**Pitch-walking satellites in multiple patterning**

**Statement**

Identical parallel lines have centre-to-centre spacings that alternate between p + d and p − d, with |d| < p. The pattern repeats after 2p, so its diffraction orders lie at

q_m = πm/p, m = 1, 2, 3, …

At order m the intensity is the intensity of a single line, multiplied by the square of the number of repeats and by the pair factor

P_m = 4 sin²(πmd/2p) for odd m,
P_m = 4 cos²(πmd/2p) for even m.

Even orders m = 2j lie at 2πj/p, the orders of a grating of pitch p. Odd orders lie midway between them and are the pitch-walking satellites. They vanish at d = 0, and for small d their pair factor grows as the square of d:

P_m ≈ (πmd/p)² for odd m and πm|d|/2p ≪ 1.

**Premises and conventions**

1. The x axis lies in the plane of the film, perpendicular to the lines. The x component of the scattering vector is q, in radians per unit length. The other two components are held fixed while orders are compared.

2. Scattering is elastic and kinematic: each line is lit by the same plane wave, and waves scattered more than once are left out. The amplitude A(q) is then the Fourier transform of the scattering density, with the sign convention exp(−iqx), and the intensity is I = |A|² in units that absorb the common prefactors.

3. The density that enters A is the excess of the lines over a laterally uniform surrounding.

4. All lines have the same cross-section in the same orientation and differ by a displacement along x alone. One line centred at x = 0 has the amplitude f(q).

5. There are N repeats, N ≥ 2. Repeat n, with n = 0, 1, …, N − 1, holds one line at x = 2pn and one at x = 2pn + p + d.

The distance from the second line of a repeat to the first line of the next is 2p − (p + d) = p − d, as required. If each line has width w, the open spaces are p + d − w and p − d − w. Their difference is 2d, so d is half the difference between neighbouring spaces.

**Proof**

*Step 1: displacement of one line.* Let g(x) be the density of the line centred at zero, after the transform over the other two coordinates. A line centred at X has density g(x − X). With x = X + s, its amplitude is

∫ g(x − X) exp(−iqx) dx = exp(−iqX) ∫ g(s) exp(−iqs) ds = exp(−iqX) f(q).

A displacement therefore changes the phase and leaves the modulus as it was.

*Step 2: sum over the lines.* Adding the two lines of each repeat and then all repeats gives

A(q) = f(q) · [1 + exp(−iq(p + d))] · Σ exp(−2iqpn),

where the sum runs from n = 0 to N − 1. The intensity is the product of three squared moduli:

I(q) = |f(q)|² · P(q) · S(q).

*Step 3: the repeat factor S.* The sum is a geometric series of ratio exp(−2iqp). When this ratio differs from 1,

S(q) = |1 − exp(−2iqpN)|² / |1 − exp(−2iqp)|² = sin²(Nqp)/sin²(qp),

because |1 − exp(−2iu)|² = 2 − 2 cos 2u = 4 sin² u. When the ratio equals 1, every term is 1 and S = N².

By the triangle inequality S cannot exceed N². Equality requires all terms to have the same phase, hence exp(−2iqp) = 1, or qp = πm. This fixes the orders at q_m = πm/p, and there

I_m = N² |f(q_m)|² P_m.

*Step 4: the pair factor at any q.* With φ = q(p + d),

P(q) = |1 + exp(−iφ)|² = 2 + 2 cos φ = 4 cos²(φ/2).

*Step 5: the pair factor at the orders.* Insert q_m and write δ = πd/2p. Half the phase is

φ/2 = πm(p + d)/2p = πm/2 + mδ.

The addition theorem gives

cos(πm/2 + mδ) = cos(πm/2) cos(mδ) − sin(πm/2) sin(mδ).

For odd m, cos(πm/2) = 0 and sin²(πm/2) = 1, which leaves P_m = 4 sin²(mδ). For even m, sin(πm/2) = 0 and cos²(πm/2) = 1, which leaves P_m = 4 cos²(mδ). These are the stated pair factors.

*Step 6: the square law and its error.* Let u = m|δ|. Since −1 ≤ cos t ≤ 1, integration from 0 to u gives |sin u| ≤ u. Integrating sin t ≤ t gives 1 − cos u ≤ u²/2, and integrating once more gives u − sin u ≤ u³/6. Hence

sin u ≥ u(1 − u²/6).

For u² ≤ 3 the right side is not negative, so squaring preserves the inequality:

sin² u ≥ u²(1 − u²/6)² ≥ u²(1 − u²/3).

For u² > 3 the last expression is negative and the outer inequality still holds. Together with the upper bound,

u²(1 − u²/3) ≤ sin² u ≤ u².

Multiplication by 4 gives, for odd m,

(πmd/p)² [1 − (πmd/2p)²/3] ≤ P_m ≤ (πmd/p)².

The square law therefore overstates the pair factor by at most the fraction (πmd/2p)²/3 of the square-law value. This completes the proof.

**Consequences**

*Sign of d.* Both forms of P_m are even in d. Exchanging the wide and the narrow space leaves every I_m unchanged, so these intensities cannot reveal the sign of d.

*First satellite.* For |d| < p the angle π|d|/2p lies between 0 and π/2, where the sine increases. P_1 therefore increases steadily with |d|. If f(q_1) ≠ 0, a vanishing first satellite implies d = 0.

*Even orders.* For even m, 4 − P_m = 4 sin²(mδ). By Step 6 this loss is at most (πmd/p)², so the even orders change at second order in d from a finite value, while the satellites start from zero.

**Rectangular lines**

To compare measured orders, the single-line intensity must be known. Add the premise that each line is uniform, with vertical sidewalls and width w < p, and that the lines do not overlap, so |d| ≤ p − w. Then

f(q) = C ∫ exp(−iqx) dx = 2C sin(qw/2)/q,

with the integral from −w/2 to w/2. The constant C contains the density contrast and the transform over height. It is the same for all orders because the other components of the scattering vector are fixed, and it is taken to be nonzero.

Let a = πw/2p. At q_m the argument qw/2 equals ma, so

I_m = N² |C|² (4p/πm)² sin²(ma) sin²(mδ) for odd m,
I_m = N² |C|² (4p/πm)² sin²(ma) cos²(mδ) for even m.

For odd m and small mδ, replace sin²(mδ) by (πmd/2p)². The factors m² cancel:

I_m ≈ 4 N² |C|² d² sin²(πmw/2p).

For rectangular lines the growth of the pair factor with m² thus offsets the fall of the single-line intensity with 1/m². What remains of the dependence on order is the factor set by the line width.

*Finding d from two orders.* Divide order 1 by order 2 and use sin 2a = 2 sin a cos a:

I_1/I_2 = 4 sin² a sin² δ / (sin² 2a cos² 2δ) = sin² δ / (cos² a cos² 2δ).

Since 0 < a < π/2, cos a is not zero. Define

κ = (I_1/I_2) cos²(πw/2p).

Restrict |d| to values below p/2, so that |δ| < π/4 and cos 2δ > 0. With v = sin|δ| and cos 2δ = 1 − 2v², the positive square root of the intensity relation is

√κ = v/(1 − 2v²), or 2√κ v² + v − √κ = 0.

For κ > 0 the product of the two roots is −1/2, so exactly one is positive:

v = [√(1 + 8κ) − 1]/(4√κ) = 2√κ/[1 + √(1 + 8κ)].

The second form follows on multiplying numerator and denominator by √(1 + 8κ) + 1, and it also gives v = 0 at κ = 0. Therefore

|d| = (2p/π) arcsin{2√κ/[1 + √(1 + 8κ)]}.

As κ tends to zero, the leading term is |d| ≈ (2p/π)√κ. The satellite-to-main-order ratio thus yields |d| without the contrast, the line height or N, once w and p are known.

**Numerical illustration: spacer-defined silicon nitride lines**

Take lines of mean pitch p = 32 nm with d = 0.5 nm. The neighbouring centre spacings are 32.5 nm and 31.5 nm, and the pattern repeats after 64 nm. The lines are modelled as rectangles with an assumed width w = 14 nm. The spaces are then 18.5 nm and 17.5 nm, which differ by 1.0 nm. No optical constant of silicon nitride is needed, because C cancels in the ratios.

The basic angle is δ = πd/2p = 0.0245 rad. The satellites follow from P_m = 4 sin²(mδ) and the rectangular-line intensities:

Order 1: q = 0.0982 nm⁻¹; P = 0.00241; I_1/I_2 = 0.00101.
Order 3: q = 0.295 nm⁻¹; P = 0.0216; I_3/I_2 = 0.00195.
Order 5: q = 0.491 nm⁻¹; P = 0.0599; I_5/I_2 = 2.11 × 10⁻⁴.

The reference order 2 lies at q = 0.196 nm⁻¹ and has P = 3.9904. In this model the third satellite is stronger than the first, since the width factor sin²(ma) is 0.778 at order 3 and 0.402 at order 1.

At order 5 the square law gives P = 0.06024, against 0.05994 from the full expression. The overstatement is 0.501 % of the square-law value, below the bound of 0.502 % from Step 6.

The square law (πmd/p)² and the full pair factor 4 sin²(mδ) are plotted together against d for orders 1, 3 and 5, with the mean pitch held at p = 32 nm. At order 1 the two curves nearly coincide over the whole range, while at orders 3 and 5 the square law rises visibly above the full expression, and at a smaller d for the higher order.

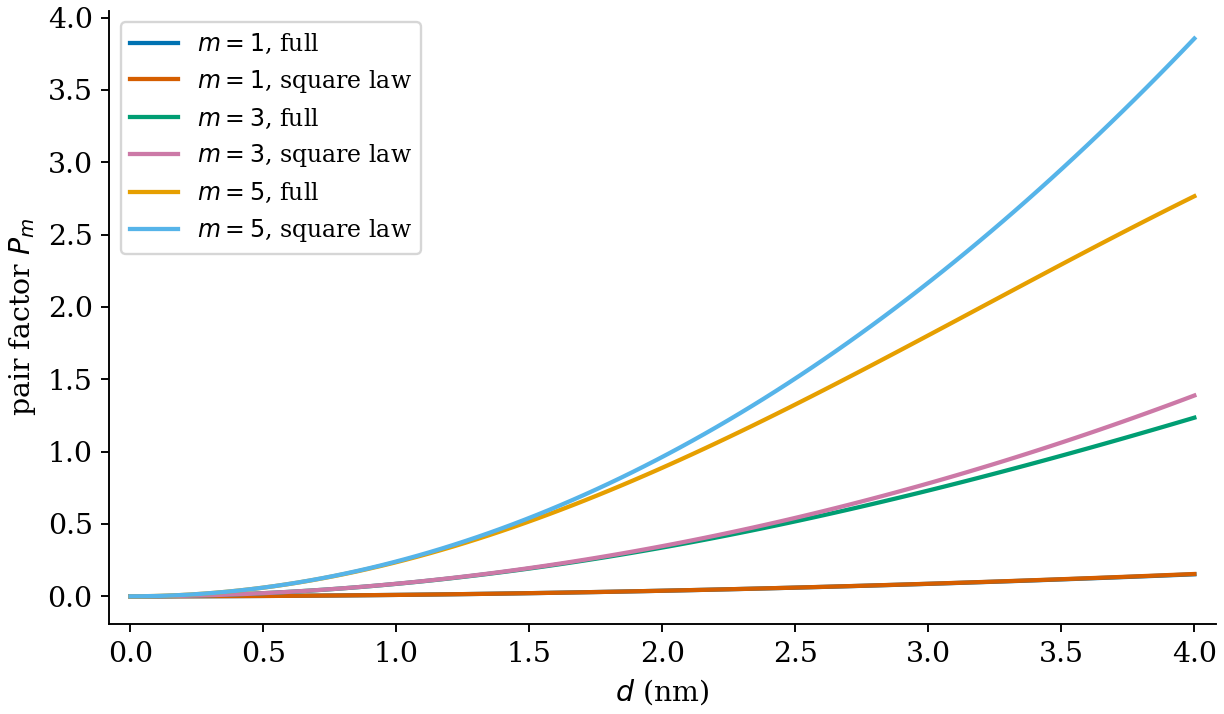

In the reverse direction, the ratio I_1/I_2 = 0.0010103 gives κ = 6.0373 × 10⁻⁴. The full inversion returns |d| = 0.5000 nm, and the leading form (2p/π)√κ gives 0.5006 nm. For these model lines, a first satellite at 0.101 % of the intensity of order 2 thus corresponds to a difference of 1.0 nm between neighbouring spaces.